\section*{The fourth virial coefficient in Ree--Hoover form}

\subsection*{Conventions and result}

We consider identical classical particles at temperature $T$ and number density $\rho$, in any number of dimensions. Their potential energy is a sum of central pair terms $\phi(r_{ij})$. The virial coefficients $B_n$ are defined by the expansion of the pressure,
\begin{equation}\label{eq:virial}
\frac{p}{k_BT}=\rho+B_2\rho^2+B_3\rho^3+B_4\rho^4+\dots
\end{equation}
To each pair we attach a Boltzmann factor and a Mayer function,
\begin{equation}
e_{ij}=\exp[-\phi(r_{ij})/k_BT],\qquad f_{ij}=e_{ij}-1 .
\end{equation}
For hard particles an overlapping pair has $e=0$ and $f=-1$, and a separated pair has $e=1$ and $f=0$.

A graph stands for a product of such functions, with a vertex for each particle and a bond for each factor. We fix particle 1 at the origin and write $d\Gamma=d\mathbf r_2\,d\mathbf r_3\,d\mathbf r_4$. The integrands depend on differences of positions, so relabelling the vertices leaves an integral unchanged. The ring of four $f$ bonds is $C=f_{12}f_{23}f_{34}f_{41}$, and its diagonals are the pairs 13 and 24. With
\begin{equation}
K=\int C\,f_{13}f_{24}\,d\Gamma,\qquad Q=\int C\,e_{13}e_{24}\,d\Gamma ,
\end{equation}
the Ree--Hoover form of the fourth coefficient is
\begin{equation}\label{eq:RH}
B_4=\frac14K-\frac38Q .
\end{equation}
Route 1 obtains it by resumming the Mayer graphs of the pressure. Route 2 obtains it from the free energy of a lattice gas with four sites.

\subsection*{Route 1: resumming the Mayer graphs}

\paragraph{The cluster series.}
Let $z$ be the activity, normalised so that $z/\rho\to1$ in the dilute limit. The grand partition function is the sum over $N$ of $z^N/N!$ times the integral of $\prod_{i<j}e_{ij}$. Writing each factor as $1+f_{ij}$ and multiplying out gives all graphs on $N$ labelled vertices. The integral of a graph factorises over its connected parts, and by Mayer's linked-cluster theorem the logarithm retains the connected graphs. For bounded, absolutely integrable $f$ and infinite volume,
\begin{equation}\label{eq:mayer}
\frac{p}{k_BT}=\sum_{n\ge1}b_nz^n,\qquad \rho=\sum_{n\ge1}n\,b_nz^n .
\end{equation}
Here $b_1=1$, and $n!\,b_n$ is the sum of the integrals of all connected graphs on $n$ labelled vertices, one vertex being held fixed.

We need five integrals, indexed by their number of bonds:
\begin{equation}
\begin{gathered}
D_1=\int f_{12}\,d\mathbf r_2,\qquad D_3=\int f_{12}f_{23}f_{31}\,d\mathbf r_2\,d\mathbf r_3,\\
D_4=\int C\,d\Gamma,\qquad D_5=\int Cf_{13}\,d\Gamma,\qquad D_6=K .
\end{gathered}
\end{equation}
A vertex attached by a single bond can be integrated first and gives a factor $D_1$. On three vertices the connected graphs are three chains and one triangle. On four vertices there are 20 graphs with three bonds, of which 4 are a triangle with an isolated vertex and 16 are trees. The 15 graphs with four bonds are 12 triangles with a tail and 3 rings. There are 6 graphs with five bonds and one with six. Hence
\begin{equation}\label{eq:bn}
\begin{gathered}
2b_2=D_1,\qquad 6b_3=3D_1^2+D_3,\\
24b_4=16D_1^3+12D_1D_3+3D_4+6D_5+D_6 .
\end{gathered}
\end{equation}

\paragraph{Eliminating the activity.}
Inverting the density series in \eqref{eq:mayer} order by order gives
\begin{equation}
z=\rho-2b_2\rho^2+(8b_2^2-3b_3)\rho^3+(-40b_2^3+30b_2b_3-4b_4)\rho^4+\dots
\end{equation}
We put this into the pressure series and compare with \eqref{eq:virial}:
\begin{equation}
B_2=-b_2,\qquad B_3=4b_2^2-2b_3,\qquad B_4=-20b_2^3+18b_2b_3-3b_4 .
\end{equation}
With \eqref{eq:bn}, the coefficient of $D_1^3$ in $B_4$ is $-\frac52+\frac92-2=0$, and that of $D_1D_3$ is $\frac32-\frac32=0$. What remains is the Mayer form
\begin{equation}\label{eq:B4mayer}
B_4=-\frac18\,(3D_4+6D_5+D_6).
\end{equation}

\paragraph{Filling the missing bonds.}
For every pair without a bond we insert the factor $1=e_{ij}-f_{ij}$. Each pair then carries either an $f$ or an $e$. Besides $K$ and $Q$ one new integral appears, with five $f$ bonds and one $e$ bond:
\begin{equation}
M=\int Cf_{13}e_{24}\,d\Gamma=\int Ce_{13}f_{24}\,d\Gamma .
\end{equation}
The two expressions are equal because a cyclic relabelling preserves the ring and exchanges its diagonals. The ring lacks two bonds and the five-bond graph lacks one, so
\begin{equation}\label{eq:fill}
\begin{aligned}
D_4&=\int C\,(e_{13}-f_{13})(e_{24}-f_{24})\,d\Gamma=Q-2M+K,\\
D_5&=\int Cf_{13}\,(e_{24}-f_{24})\,d\Gamma=M-K .
\end{aligned}
\end{equation}
The combination in \eqref{eq:B4mayer} becomes
\begin{equation}
3D_4+6D_5+D_6=3Q+(-6+6)M+(3-6+1)K .
\end{equation}
The five-bond integral $M$ cancels, and multiplication by $-\frac18$ gives \eqref{eq:RH}.

\subsection*{Route 2: the free energy of four cells}

\paragraph{Reduction to four cells.}
For this route let $\phi$ have finite range, and let $e$ be bounded and Riemann integrable. Take a periodic box of volume $V$, so large that no chain of four interacting particles winds round it. Divide it into equal cells of volume $\omega$. Cell $a$ has occupation $n_a=0$ or $1$ and its own activity $\zeta_a$, and $f_{ab}$ is evaluated between cell centres. The grand partition function is
\begin{equation}
\Xi=\sum_{\{n\}}\prod_a\zeta_a^{n_a}\prod_{a<b}(1+f_{ab}n_an_b).
\end{equation}
For $\zeta_a=z\omega$, with $z$ the activity of the fluid, each coefficient of $z^N$ is a Riemann sum that tends to the continuum coefficient as $\omega\to0$.

The mean occupations are $x_a=\zeta_a\,\partial\ln\Xi/\partial\zeta_a$. Each equals $\zeta_a$ times a power series that starts with 1, so the activities can be expanded in the occupations. A Legendre transformation, with the ideal-gas term subtracted, gives the excess free energy in units of $k_BT$:
\begin{equation}\label{eq:Phi}
\Phi=\sum_ax_a\ln\zeta_a-\ln\Xi-\sum_ax_a(\ln x_a-1),\qquad
\frac{\partial\Phi}{\partial x_a}=\ln\frac{\zeta_a}{x_a}.
\end{equation}
This is a power series in the $x_a$ whose coefficients are polynomials in the bond functions. It has two properties that we need. First, setting $x_a=0$ sets $\zeta_a=0$ and removes cell $a$. The coefficient of a monomial can therefore be computed in the small system made of the cells that occur in it. Second, if these cells fall into two groups that do not interact, $\Xi$ factorises, $\Phi$ is a sum of two parts, and the coefficient vanishes.

Let $w$ be the coefficient of $x_1x_2x_3x_4$ for four distinct cells. In the uniform fluid $x_a=\rho\omega$. A fourth-order monomial with a repeated cell involves at most three cells, linked by interactions. The number of these monomials per unit volume is of order $\omega^{-3}$ and each carries $\omega^4$, so their sum vanishes as $\omega\to0$. The monomials with distinct cells contribute $(\rho^4/4!)\int w\,d\Gamma$ to $\Phi/V$, where $4!$ corrects for the orderings of the four cells.

The thermodynamic relation $p/k_BT=\rho+\rho^2\,\partial(\Phi/N)/\partial\rho$, with $N=\rho V$, shows that \eqref{eq:virial} corresponds to $\Phi/V=\sum_{n\ge2}B_n\rho^n/(n-1)$. Comparing the fourth-order terms gives
\begin{equation}\label{eq:B4w}
B_4=\frac18\int w\,d\Gamma .
\end{equation}

\paragraph{Inserting a particle.}
Let a prime denote the system of cells 2, 3 and 4. Summing over $n_1$ in the four-cell system gives
\begin{equation}
\Xi=\Xi'\,(1+\zeta_1P),\qquad
P=\Big\langle\prod_{j=2}^4(1+f_{1j}n_j)\Big\rangle' .
\end{equation}
Thus $x_1=\zeta_1P/(1+\zeta_1P)$, and $\zeta_1/x_1\to1/P$ as $x_1\to0$. By \eqref{eq:Phi}, the part of $\Phi$ linear in $x_1$ is $-x_1\ln P$, so
\begin{equation}\label{eq:insert}
w=[x_2x_3x_4]\,(-\ln P),
\end{equation}
where the square bracket extracts the coefficient of that monomial.

The primed average does not depend on $f_{12}$, which enters $P$ through the product $f_{12}n_2$. An average containing $n_2$ is divisible by $x_2$. The power $f_{12}^k$ in $\ln P$ therefore comes with at least $k$ powers of $x_2$, and $w$ is at most linear in $f_{12}$. Any pair of cells can be labelled 12, so $w$ is at most linear in each of the six bond functions.

A linear function of $e$ is fixed by its values at 0 and 1, through $w(e)=e\,w(1)-f\,w(0)$. Applying this to all six pairs gives
\begin{equation}\label{eq:interp}
w=\sum_Gw_G\prod_{ij\in G}(-f_{ij})\prod_{ij\notin G}e_{ij}.
\end{equation}
The sum runs over the $2^6$ subsets $G$ of the pairs, which we call patterns. The number $w_G$ is the value of $w$ when the pairs in $G$ exclude each other and the other pairs do not interact. We call two cells that exclude each other neighbours. For a pattern, $P$ is the probability that all neighbours of cell 1 are empty.

\paragraph{The complete pattern.}
If all six pairs exclude each other, at most one of the cells 2, 3 and 4 is occupied, and $P=1-x_2-x_3-x_4$. The cubic term of $-\ln P$ is $(x_2+x_3+x_4)^3/3$, so $w_G=3!/3=2$.

\paragraph{Patterns of zero weight.}
Suppose that some cell has at most one neighbour, or has two neighbours that exclude each other, and label it 1. Then $P$ is 1 minus the sum of the mean occupations of its neighbours. At least one of $x_2,x_3,x_4$ is absent from $P$, and \eqref{eq:insert} gives $w_G=0$.

This covers every incomplete pattern except the rings. To see it, choose a pair that is not in $G$ and label it 13. If 24 is in $G$, the neighbours of cell 1 are among the mutually exclusive cells 2 and 4, and the weight is zero. If 24 is not in $G$, the pattern is contained in the ring $C$. When a pair of that ring is missing too, either of its cells has at most one neighbour, and the weight is again zero.

\paragraph{The ring.}
Here cell 1 has the neighbours 2 and 4, and the primed system is the chain 2--3--4. With probability $x_3$ cell 3 is occupied, and then both ends are empty. Otherwise the ends are independent, with conditional occupations $x_2/(1-x_3)$ and $x_4/(1-x_3)$. Hence
\begin{equation}
P=x_3+\frac{(1-x_3-x_2)(1-x_3-x_4)}{1-x_3}
=1-x_2-x_4+\frac{x_2x_4}{1-x_3}.
\end{equation}
The coefficient of $x_2x_4$ in $-\ln P$ is $1-1/(1-x_3)=-x_3-x_3^2-\dots$, so $w_G=-1$.

There are three labelled rings, one for each way of dividing four cells into two diagonals. The surviving patterns contain an even number of pairs, so the signs in \eqref{eq:interp} drop out:
\begin{equation}\label{eq:w}
w=2Cf_{13}f_{24}-\big(Ce_{13}e_{24}+\text{the two other labelled rings}\big).
\end{equation}
Inserting this in \eqref{eq:B4w} gives \eqref{eq:RH}, since each of the three rings integrates to $Q$.

\subsection*{What each route assumes}

Both routes assume classical statistics, one species, a pairwise additive energy and translation invariance. Neither uses the dimension of space or a hard core.

Route 1 takes the linked-cluster theorem as known and needs $f$ to be bounded and absolutely integrable. Every connected graph then has a finite integral, because its modulus is bounded by a constant times that of a spanning tree. A finite range is not required. If the potential is also stable, meaning that the energy of $N$ particles is at least $-N$ times a fixed constant, the Penrose--Ruelle theorem makes \eqref{eq:mayer} convergent at small $z$. The resummation itself uses the identity $e-f=1$ and the freedom to relabel vertices.

Route 2 uses neither the linked-cluster theorem nor the Mayer form \eqref{eq:B4mayer}. It needs a finite range and a bounded, Riemann-integrable $e$ to discard repeated cells and to turn sums into integrals. The limit $\omega\to0$ is taken coefficient by coefficient, so this route determines $B_4$ without establishing convergence of the series. The exclusion patterns are interpolation points of a polynomial and place no further condition on $\phi$.

The two routes account differently for the absence of $M$. In Route 1 the three rings supply $-6M$ and the six five-bond graphs supply $+6M$. In Route 2 a cell at the end of the missing pair has two neighbours that exclude each other, so the probability of inserting a particle there does not involve the fourth cell. The routes agree before integration as well: putting $e=1+f$ in \eqref{eq:w} gives minus the sum of the ten labelled graphs counted in \eqref{eq:B4mayer}.

\subsection*{Hard discs}

Hard discs meet the premises of both routes. We take the diameter $\sigma$ as the unit of length, so that $B_2=-D_1/2=\pi/2$. The integral $K$ is the volume of the configurations in which all six pairs overlap. The integral $Q$ is the volume of those in which the four ring pairs overlap and the diagonals do not. Both are non-negative, so $B_4\le K/4$. We calculate $D_4$, $D_5$ and $Q$, and obtain $K$ from \eqref{eq:fill} as
\begin{equation}\label{eq:K}
K=Q-D_4-2D_5 .
\end{equation}

\paragraph{Areas common to unit discs.}
Let an intersection of unit discs be bounded by arcs whose centres $\mathbf c_k$, taken anticlockwise, form a convex polygon of area $\Pi$ with sides $2\sin\alpha_k$. The boundary turns through $2\alpha_k$ at its corner $\mathbf q_k$, so Green's formula $\frac12\oint\mathbf r\times d\mathbf r$ gives $\pi-\sum_k\alpha_k+\frac12\sum_k(\mathbf c_k-\mathbf c_{k+1})\times\mathbf q_k$. Each corner lies a distance $\cos\alpha_k$ from the midpoint of side $k$ along the inward normal. The area is therefore
\begin{equation}\label{eq:area}
\pi+\Pi-\sum_k(\alpha_k+\sin\alpha_k\cos\alpha_k).
\end{equation}
Two centres at distance $\ell=2\sin\gamma$ give a lens of area $A(\ell)=\pi-2\gamma-\sin2\gamma$, and $A=0$ for $\ell\ge2$.

In $D_4$ and $D_5$, particles 2 and 4 range independently over the lens defined by particles 1 and 3. Thus
\begin{equation}
\begin{aligned}
D_4&=2\pi\int_0^2A^2\ell\,d\ell=\pi^3-\frac{16\pi}{3},\\
D_5&=-2\pi\int_0^1A^2\ell\,d\ell=-\pi^3+\sqrt3\,\pi^2+\frac{5\pi}{6}.
\end{aligned}
\end{equation}

\paragraph{The ring with separated diagonals.}
For $Q$ we use as variables $\mathbf u=\mathbf r_3-\mathbf r_1$, $\mathbf v=\mathbf r_4-\mathbf r_2$ and the vector joining the midpoints of these two pairs. The Jacobian is 1. The ring bonds confine the last vector to the four unit discs centred at $(\pm\mathbf u\pm\mathbf v)/2$. If $J$ is their common area, $Q$ is the integral of $J$ over $u>1$ and $v>1$.

The centres form a parallelogram with sides $u=2\sin\alpha$ and $v=2\sin\beta$, angle $\theta\le\pi/2$, and long diagonal $\ell$ given by $\ell^2=u^2+v^2+2uv\cos\theta$. A nonzero area requires $\ell<2$, so the relevant range is $\alpha,\beta>\pi/6$ with $\alpha+\beta<\pi/2$.

The discs at the ends of the long diagonal form a lens. The circle about an obtuse vertex passes through the far tip of this lens when that vertex and the two ends lie on a unit circle. By the inscribed-angle theorem this happens at $\theta=\alpha+\beta$. At smaller $\theta$ the other two discs contain the lens, and at larger $\theta$ each cuts off one tip. From \eqref{eq:area},
\begin{equation}
J=\begin{cases}A(\ell),&\theta<\alpha+\beta,\\
\pi-2\alpha-2\beta-\sin2\alpha-\sin2\beta+uv\sin\theta,&\theta>\alpha+\beta .\end{cases}
\end{equation}

The plot below shows $J$ and the lens area $A(\ell)$ against $\theta$ for equal sides, with $\alpha=\beta=\pi/5$. Both vanish until the long diagonal falls below $\ell=2$, and they rise together up to $\theta=\alpha+\beta$. Beyond this angle the other two discs cut off the tips, so $J$ drops below the lens area and levels off at $\theta=\pi/2$.

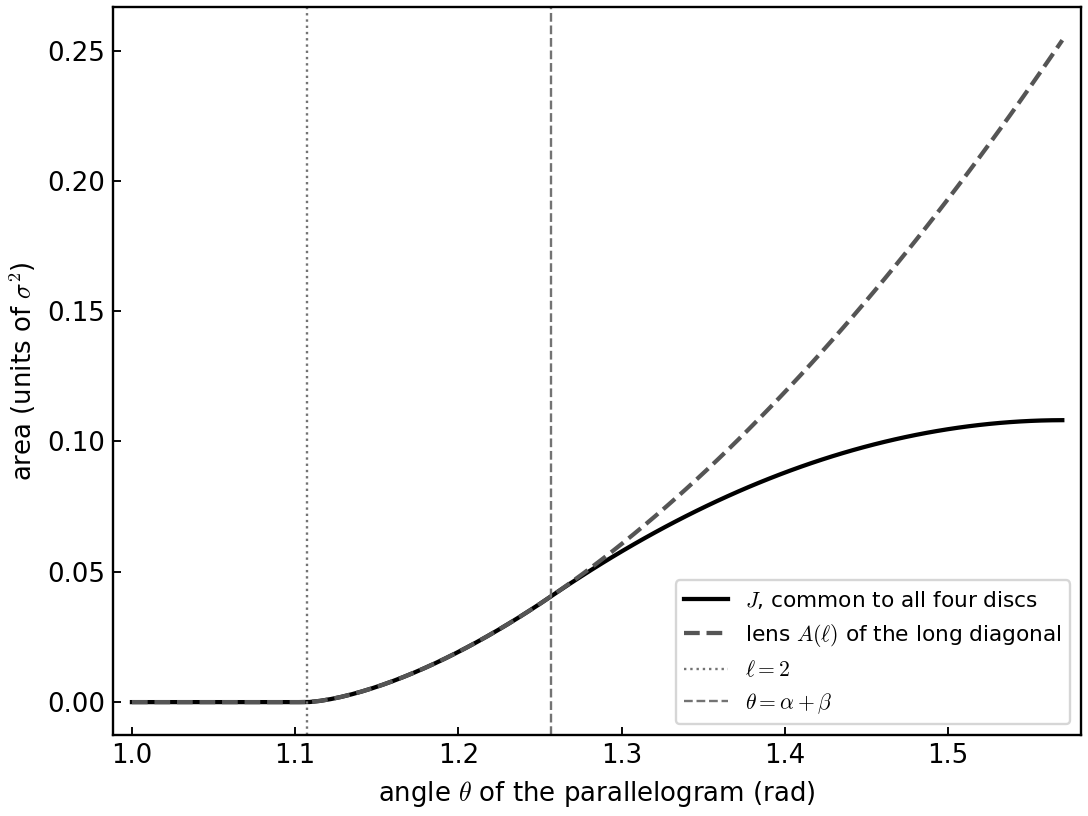

We call the contributions of these two ranges $Q_<$ and $Q_>$. Four relative directions of $\mathbf u$ and $\mathbf v$ share each $\theta$, so the measure is $32\pi\sin2\alpha\sin2\beta\,d\alpha\,d\beta\,d\theta$. With $\delta=\pi/2-\alpha-\beta$, integration over $\theta$ and then by parts gives
\begin{equation}
\begin{aligned}
Q_>&=32\pi\int_{\pi/6}^{\pi/3}d\alpha\int_{\pi/6}^{\pi/2-\alpha}d\beta\,\sin2\alpha\sin2\beta\\
&\qquad\times\big[\delta(2\delta-\sin2\alpha-\sin2\beta)+4\sin\alpha\sin\beta\sin\delta\big]\\
&=\frac{\pi^3}{9}+\frac{5\sqrt3\,\pi^2}{6}-\frac{67\pi}{12}.
\end{aligned}
\end{equation}

For $Q_<$ we integrate over the long diagonal and the position of one obtuse vertex. Place the ends of the diagonal at $(\pm\sin\gamma,0)$. The vertex must lie outside the unit discs about both ends, and between the two short unit arcs that join the ends. For $\pi/3<\gamma<\pi/2$ this leaves two curved triangles, each of area
\begin{equation}
\begin{aligned}
S&=2\int_0^{\sin(\gamma-\pi/3)}\Big[\sqrt{1-t^2}-\cos\gamma-\sqrt{1-(\sin\gamma-t)^2}\Big]dt\\
&=\frac\pi3+\frac{\sqrt3}{2}-\gamma-\sin2\gamma .
\end{aligned}
\end{equation}
The long diagonal is either $\mathbf u+\mathbf v$ or $\mathbf u-\mathbf v$, which gives another factor 2. Since $\ell\,d\ell=2\sin2\gamma\,d\gamma$,
\begin{equation}
Q_<=16\pi\int_{\pi/3}^{\pi/2}A\,S\sin2\gamma\,d\gamma
=-\frac{\pi^3}{9}-\frac{\sqrt3\,\pi^2}{3}+\frac{35\pi}{12}.
\end{equation}

\paragraph{The coefficient.}
Adding the two parts and using \eqref{eq:K} gives, in units of $\sigma^6$,
\begin{equation}
Q=\frac{\sqrt3\,\pi^2}{2}-\frac{8\pi}{3}=0.1697,\qquad
K=\pi^3-\frac{3\sqrt3\,\pi^2}{2}+\pi=8.506.
\end{equation}
Equation \eqref{eq:RH} then yields
\begin{equation}
\frac{B_4}{B_2^3}=2-\frac{9\sqrt3}{2\pi}+\frac{10}{\pi^2}=0.5322.
\end{equation}
The two forms divide this value as follows.

\begin{center}
\begin{tabular}{llr}
Form & Term & Contribution to $B_4/B_2^3$\\
\hline
Mayer & $-3D_4/8$ & $-1.3789$\\
 & $-3D_5/4$ & $2.1854$\\
 & $-D_6/8$ & $-0.2743$\\
\hline
Ree--Hoover & $K/4$ & $0.5487$\\
 & $-3Q/8$ & $-0.0164$\\
\end{tabular}
\end{center}

The first two Mayer terms have opposite signs, and each exceeds $B_4$ in magnitude. In the Ree--Hoover form the complete graph alone overestimates $B_4$ by 3.1 percent.

As a model of a mobile layer of process-gas molecules on a flat wafer, take hard discs with an assumed diameter of 0.6 nm at a density of 0.8 nm$^{-2}$. The model has $B_2=0.565$ nm$^2$ and $B_4=0.0962$ nm$^6$. The fourth virial term adds $B_4\rho^3=0.0493$ to its compressibility factor $p/\rho k_BT$, where $p$ is the two-dimensional pressure.